# Solute film thickness beneath a rotating crystal

**Problem.** A crystal rotates at angular speed $\omega$ and grows at speed $V$ from a melt that contains a dilute solute. Find the thickness $\delta$ of the unstirred film that gives the same segregation as the flow driven by the rotation, in the limit of slow growth and high Schmidt number. Find the first corrections to this limit. Evaluate the result for a model of a phosphorus-doped silicon crystal turning at 10 rpm.

## Solution

### 1. Premises and conventions

We use cylindrical coordinates $(r,\varphi,z)$ in a non-rotating frame in which the interface is at rest at $z=0$. The melt fills $z>0$, so a flow toward the interface has $u_z<0$.

1. The interface is an infinite plane. The flow and the solute distribution are steady.
2. The melt is an incompressible Newtonian liquid of constant kinematic viscosity $\nu$. The flow is laminar, there is no buoyancy, and far from the interface the melt has no radial or azimuthal motion.
3. Crystal and melt have the same density, so material crosses the interface at speed $V$.
4. The solute has a constant diffusivity $D$ in the melt, does not diffuse in the crystal and does not affect the flow. Its concentration $C$ tends to $C_L$ far from the interface.
5. The interface is in local equilibrium: the crystal takes up the concentration $C_S=k_0C_0$, where $C_0=C(0)$ and $k_0\neq1$ is the equilibrium segregation coefficient.
6. Growth is slow on the scale of the flow: $s=V/\sqrt{\nu\omega}\ll1$.

The Schmidt number is $\mathrm{Sc}=\nu/D$, and the effective segregation coefficient is $k_{\mathrm{eff}}=C_S/C_L$.

### 2. The flow near the interface

First set $V=0$. With the viscous length $L=\sqrt{\nu/\omega}$ and $\zeta=z/L$, von Kármán's similarity form for a rotating disk is

$$u_r=r\omega F(\zeta),\qquad u_\varphi=r\omega G(\zeta),\qquad u_z=\sqrt{\nu\omega}\,H(\zeta),$$

with a pressure independent of $r$. Substitution into the continuity equation and into the radial and azimuthal Navier–Stokes equations gives

$$H'=-2F,\qquad F''=F^2-G^2+HF',\qquad G''=2FG+HG'. \tag{1}$$

No slip at the interface requires $F(0)=0$ and $G(0)=1$, and $V=0$ requires $H(0)=0$. Premise 2 requires $F(\infty)=G(\infty)=0$. We take as given two properties of von Kármán's solution: the radial flow is outward, $F>0$ for $\zeta>0$, and its slope at the wall is $F'(0)=a$ with $a$ = 0.51.

At $\zeta=0$ the second of equations (1) reduces to $F''(0)=-1$. Therefore $F=a\zeta-\zeta^2/2+\dots$, and integration of $H'=-2F$ gives

$$H=-a\zeta^2+\tfrac13\zeta^3+\dots$$

The speed toward the interface, $W(z)=-\sqrt{\nu\omega}\,H$, is then

$$W(z)=Bz^2-\frac{\omega^2}{3\nu}z^3+\dots,\qquad B=a\,\omega^{3/2}\nu^{-1/2}. \tag{2}$$

Because $H'=-2F<0$, the full function $W$ is positive and increasing for $z>0$.

Growth adds a uniform drift toward the interface:

$$u_z=-V-W(z). \tag{3}$$

This field satisfies continuity and premise 3. It replaces $H$ by $H-s$ in the momentum equations, and the added terms $-sF'$ and $-sG'$ are dropped by premise 6.

### 3. The solute distribution

Neither $u_z$ nor the boundary conditions on $C$ depend on $r$ or $\varphi$, so we seek a solution $C(z)$. Radial and azimuthal advection then vanish, and the steady convection–diffusion equation $u_zC'=DC''$ becomes

$$DC''+\left[V+W(z)\right]C'=0. \tag{4}$$

The solute flux along $+z$ on the melt side of the interface is $-VC_0-DC'(0)$. On the crystal side it is $-Vk_0C_0$. In a steady state the two are equal:

$$-DC'(0)=V(1-k_0)\,C_0. \tag{5}$$

Equation (4) is linear and of first order in $C'$. Its solution is

$$C'(z)=C'(0)\,e^{-\Phi(z)},\qquad \Phi(z)=\frac1D\int_0^z\left[V+W(z')\right]dz'. \tag{6}$$

A second integration, from the interface into the bulk, gives

$$C_0-C_L=-C'(0)\,I,\qquad I=\int_0^\infty e^{-\Phi(z)}\,dz. \tag{7}$$

The length $I$ is finite even at $V=0$: since $W$ is positive and increasing, $\Phi$ grows at least linearly at large $z$.

Eliminating $C'(0)$ between (5) and (7) gives $C_L=C_0\left[1-(1-k_0)VI/D\right]$. Hence

$$k_{\mathrm{eff}}=\frac{k_0}{1-(1-k_0)\,VI/D}. \tag{8}$$

The flow thus enters the segregation through the single length $I$.

### 4. The equivalent film

In the film model the melt is unstirred ($W=0$) for $0<z<\delta$ and fully mixed ($C=C_L$) for $z\ge\delta$. Equations (4) to (8) apply to it with $\Phi=Vz/D$ and with the integral in (7) ending at $\delta$:

$$I_{\mathrm{film}}=\int_0^\delta e^{-Vz/D}\,dz=\frac DV\left(1-e^{-V\delta/D}\right).$$

Insertion into (8) gives the Burton–Prim–Slichter equation,

$$k_{\mathrm{eff}}=\frac{k_0}{k_0+(1-k_0)\,e^{-V\delta/D}}. \tag{9}$$

By (8), the film and the flow give the same $k_{\mathrm{eff}}$ when $I_{\mathrm{film}}=I$. This condition defines the film thickness:

$$\delta=-\frac DV\ln\left(1-\frac{VI}{D}\right)=I+\frac{VI^2}{2D}+\dots \tag{10}$$

The logarithm is defined, because $W>0$ implies $\Phi>Vz/D$ and so $I<D/V$. Equation (10) does not contain $k_0$, and it shows that $\delta$ and $I$ have the same limit as $V\to0$.

### 5. Slow growth and high Schmidt number

Inserting (2) into (6) gives

$$\Phi=\frac{Vz}{D}+\frac{Bz^3}{3D}-\frac{\omega^2z^4}{12\nu D}+\dots$$

The cubic term equals one at the distance

$$\ell=\left(\frac{3D}{B}\right)^{1/3}=\left(\frac3a\right)^{1/3}D^{1/3}\nu^{1/6}\omega^{-1/2}=\left(\frac{3}{a\,\mathrm{Sc}}\right)^{1/3}L. \tag{11}$$

In terms of $x=z/\ell$,

$$\Phi=px+x^3-\varepsilon x^4+\dots,\qquad p=\frac{V\ell}{D},\qquad \varepsilon=\frac{\ell}{4aL}. \tag{12}$$

Each further term of the series (2) brings one more power of $\zeta=x\,\ell/L$. The coefficient of $x^n$ in (12), for $n\ge4$, is therefore proportional to $\mathrm{Sc}^{-(n-3)/3}$.

Slow growth means $p\to0$, which removes the linear term. High Schmidt number means $\ell/L\to0$, which removes all terms beyond the cubic. Since $\Phi$ increases monotonically, Laplace's method applies: the integral $I$ is governed by distances of order $\ell$, and these lie in the region $z\ll L$ where $W=Bz^2$. In the double limit,

$$\delta\to\delta_0=\ell\int_0^\infty e^{-x^3}\,dx.$$

This integral and those needed in step 6 follow from the substitution $t=x^3$, $dx=\tfrac13t^{-2/3}dt$:

$$M_n=\int_0^\infty x^ne^{-x^3}\,dx=\frac13\int_0^\infty t^{(n-2)/3}e^{-t}\,dt=\frac13\,\Gamma\!\left(\frac{n+1}{3}\right). \tag{13}$$

For $n=0$ we have $M_0=\tfrac13\Gamma(1/3)=\Gamma(4/3)$. With (11), the film thickness is

$$\boxed{\;\delta_0=\Gamma\!\left(\tfrac43\right)\left(\frac3a\right)^{1/3}D^{1/3}\,\nu^{1/6}\,\omega^{-1/2}\;} \tag{14}$$

The two numerical factors are $\Gamma(4/3)$ = 0.8930 and $(3/a)^{1/3}$ = 1.81. Their product is $K$ = 1.61, so that

$$\delta_0=K\,D^{1/3}\nu^{1/6}\omega^{-1/2}=K\,\mathrm{Sc}^{-1/3}L.$$

The thickness is independent of the radial position and of the growth speed, and a fourfold rotation rate halves it.

In the same limit, integration of (6) from $z$ to infinity gives the profile in terms of the upper incomplete gamma function:

$$\frac{C(z)-C_L}{C_0-C_L}=\frac{\Gamma\!\left(\tfrac13,\,z^3/\ell^3\right)}{\Gamma\!\left(\tfrac13\right)}.$$

By (7), $\delta_0$ is the distance at which the tangent to this profile at the interface reaches $C_L$. At $z=\delta_0$ the profile itself retains a fraction 0.147 of the difference $C_0-C_L$.

How closely does the equivalent film reproduce the solute distribution in the flow? The plot shows both profiles against $z/\ell$ for slow growth and high Schmidt number, where the film profile follows the tangent and reaches $C_L$ at $\delta_0/\ell$ = 0.893. The two share their value and slope at the interface and so give the same segregation, but the profile in the flow bends away from the straight line and has a smooth tail beyond the edge of the film.

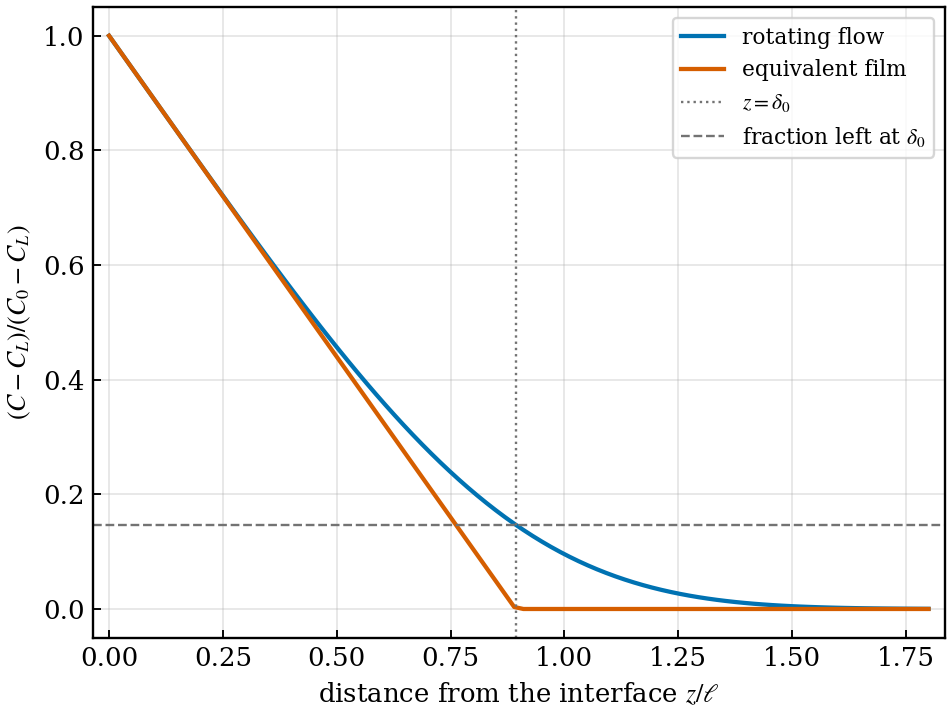

### 6. First corrections and range of validity

Define the growth Péclet number $\mathrm{Pe}=V\delta_0/D=pM_0$. To first order in $p$ and $\varepsilon$, equation (12) gives

$$e^{-\Phi}\simeq e^{-x^3}\left(1-px+\varepsilon x^4\right).$$

Integration term by term with (13) yields

$$I\simeq\ell\left(M_0-pM_1+\varepsilon M_4\right)=\delta_0\left(1-\frac{M_1}{M_0^2}\,\mathrm{Pe}+\frac{M_4}{M_0}\,\varepsilon\right).$$

To the same order, the second term of (10) adds $\delta_0\,\mathrm{Pe}/2$. From (11) and (12), $\varepsilon=(3/a)^{1/3}\mathrm{Sc}^{-1/3}/(4a)$. Collecting terms,

$$\delta\simeq\delta_0\left(1+c_S\,\mathrm{Sc}^{-1/3}-c_V\,\mathrm{Pe}\right), \tag{15}$$

where

$$c_S=\frac{\Gamma(5/3)}{4a\,\Gamma(1/3)}\left(\frac3a\right)^{1/3},\qquad c_V=\frac{\Gamma(2/3)}{3\,\Gamma(4/3)^2}-\frac12.$$

Their values are $c_S$ = 0.30 and $c_V$ = 0.066. Both are positive: a finite Schmidt number thickens the film, and a finite growth speed thins it.

Equation (14) is thus the leading term under premises 1 to 6 for $\mathrm{Sc}^{-1/3}\ll1$ and $\mathrm{Pe}\ll1$. These two conditions imply premise 6, since the definitions give $s=\mathrm{Pe}\,\mathrm{Sc}^{-2/3}/K$.

### 7. Numerical illustration

The silicon crystal makes 10 revolutions in 60 s, so $\omega$ = 1.05 rad/s. Let it grow at $V$ = 0.01 mm/s. For the phosphorus-doped melt we take a model with three assumed parameters: $D$ = 0.02 mm²/s, $\nu$ = 0.3 mm²/s and $k_0$ = 0.35. The values below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Schmidt number | $\mathrm{Sc}=\nu/D$ | 15 |
| Viscous length | $L=\sqrt{\nu/\omega}$ | 0.535 mm |
| Inflow coefficient | $B=a\,\omega^{3/2}\nu^{-1/2}$ | 0.998 mm⁻¹ s⁻¹ |
| Solute length | $\ell=(3D/B)^{1/3}$ | 0.392 mm |
| Film thickness | $\delta_0=\Gamma(4/3)\,\ell$ | 0.350 mm |
| Growth Péclet number | $\mathrm{Pe}=V\delta_0/D$ | 0.175 |
| Drift parameter | $s=V/\sqrt{\nu\omega}$ | 0.0178 |

The slow-growth, high-Schmidt-number film thickness is **$\delta_0$ = 0.350 mm**. With this thickness, equation (9) gives $k_{\mathrm{eff}}$ = 0.391.

In (15) the Schmidt-number term adds 12 % and the growth term subtracts 1.2 %, so the Schmidt-number term is the larger correction. With both included, the first-order thickness is $\delta$ = 0.388 mm, and equation (9) gives $k_{\mathrm{eff}}$ = 0.395.